# Skyrmion Hall response of a Ni-doped Mn₄N-type model film

**Premises**

- Two sublattices are rigidly locked: $\mathbf m_1=\mathbf n$, $\mathbf m_2=-\mathbf n$.
- Spin densities are $s_i=M_i/\gamma_i=\hbar M_i/(g_i\mu_B)$, with $M_i,\gamma_i,g_i>0$.
- A rigid, axisymmetric skyrmion moves steadily, $\mathbf n(\mathbf r-\mathbf vt)$, under a constant in-plane force $\mathbf F=F\hat{\mathbf x}$, $F>0$. The film is otherwise uniform, with thickness $t_f$.
- $\Theta$ is the angle from $\mathbf F$ to $\mathbf v$, counter-clockwise positive seen from $+z$.

**Derivation**

Multiply each sublattice's Landau–Lifshitz–Gilbert equation by $s_i$ and add:

$$(s_1-s_2)\dot{\mathbf n}=\mathbf n\times\frac{\delta U}{\delta\mathbf n}+(\alpha_1s_1+\alpha_2s_2)\,\mathbf n\times\dot{\mathbf n}.$$

Insert $\dot{\mathbf n}=-(\mathbf v\cdot\nabla)\mathbf n$, take the cross product with $\mathbf n$, project on $\partial_j\mathbf n$ and integrate. Define

$$4\pi Q=\int\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)\,d^2r,\qquad d=\int(\partial_x\mathbf n)^2d^2r .$$

With $\delta s=s_1-s_2$ and $\alpha_s=\alpha_1s_1+\alpha_2s_2$,

$$F=t_f(\alpha_s d\,v_x-4\pi Q\,\delta s\,v_y),\qquad 0=\alpha_s d\,v_y+4\pi Q\,\delta s\,v_x .$$

Hence

$$\boxed{\tan\Theta=-\frac{4\pi Q(s_1-s_2)}{d(\alpha_1s_1+\alpha_2s_2)}}$$

For $Q\ne0$ and positive damping, $\Theta=0$ requires $s_1=s_2$. Equal magnetisations give this only if $g_1=g_2$.

**Model film**

All parameters in this list are assumed.

- Ni replaces a fraction $x$ of sublattice 1 and carries no moment: $M_1=(1-x)M_{10}$.
- $M_{10}=$ 5 × 10⁵ A/m, $M_2=$ 4 × 10⁵ A/m; $g_1=$ 2.1, $g_2=$ 2.0; $\alpha_1=$ 0.02, $\alpha_2=$ 0.01.
- The core points down and the surroundings up, so $Q=-1$. The polar angle falls linearly from $\pi$ to 0 across a ring of mean radius $R=$ 15 nm and width $w=$ 10 nm.

With $\rho=R/w$, this profile gives

$$d=\pi^3\rho+\pi\int_{-1/2}^{1/2}\frac{\cos^2\pi u}{\rho+u}\,du .$$

**Question**

Start at $x=$ 0.10. How does $\Theta$ respond to each change alone?

- (a) Raise $x$ until $s_1=s_2$.
- (b) Raise $x$ until $M_1=M_2$.
- (c) Double both dampings.
- (d) Double $R$ at fixed $w$.

**Reasoning**

- (a) Ni lowers $s_1$, and $\delta s/\alpha_s$ increases with $s_1$. The positive angle therefore falls to zero.
- (b) At $M_1=M_2$, $s_1/s_2=g_2/g_1<1$. The deflection has reversed.
- (c) $\tan\Theta$ halves. Since arctan is concave for positive arguments, $\Theta$ keeps more than half its value.
- (d) The first term of $d$ doubles; the second is smaller than the first and decreases. So $d$ grows by a factor between 1 and 2, and $\tan\Theta$ falls, but stays above half.

**Calculation**

The compensation points are

$$x_A=1-\frac{g_1M_2}{g_2M_{10}},\qquad x_M=1-\frac{M_2}{M_{10}} .$$

Initially $d=$ 47.6; after doubling $R$, $d=$ 93.5.

| Case | $x$ | $\tan\Theta$ | $\Theta$ (degrees) |
|---|---|---|---|
| Start | 0.10 | 0.600 | 31.0 |
| (a) $s_1=s_2$ | 0.160 | 0 | 0 |
| (b) $M_1=M_2$ | 0.200 | −0.433 | -23.4 |
| (c) dampings doubled | 0.10 | 0.300 | 16.7 |
| (d) $R$ doubled | 0.10 | 0.305 | 17.0 |

In case (a) the net magnetisation is still $M_1-M_2=M_2(g_1/g_2-1)=$ 20000 A/m. The Hall angle vanishes at angular momentum compensation, while the film remains magnetised.

Raising $x$ through the two compensation points, as in cases (a) and (b), is plotted as $\Theta$ against $x$ for $\alpha_1=$ 0.02, $\alpha_2=$ 0.01 and for both dampings doubled, with $R=$ 15 nm, $w=$ 10 nm and the other model parameters fixed. Both curves cross zero at $s_1=s_2$ and are already negative at $M_1=M_2$. Doubling the dampings makes the deflection smaller on either side but does not move the crossing.

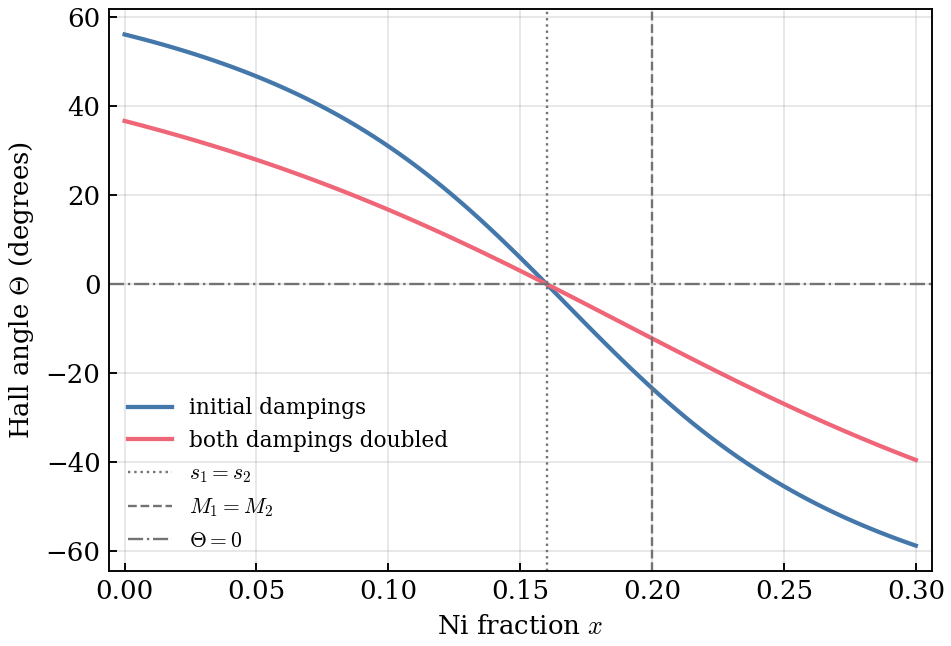

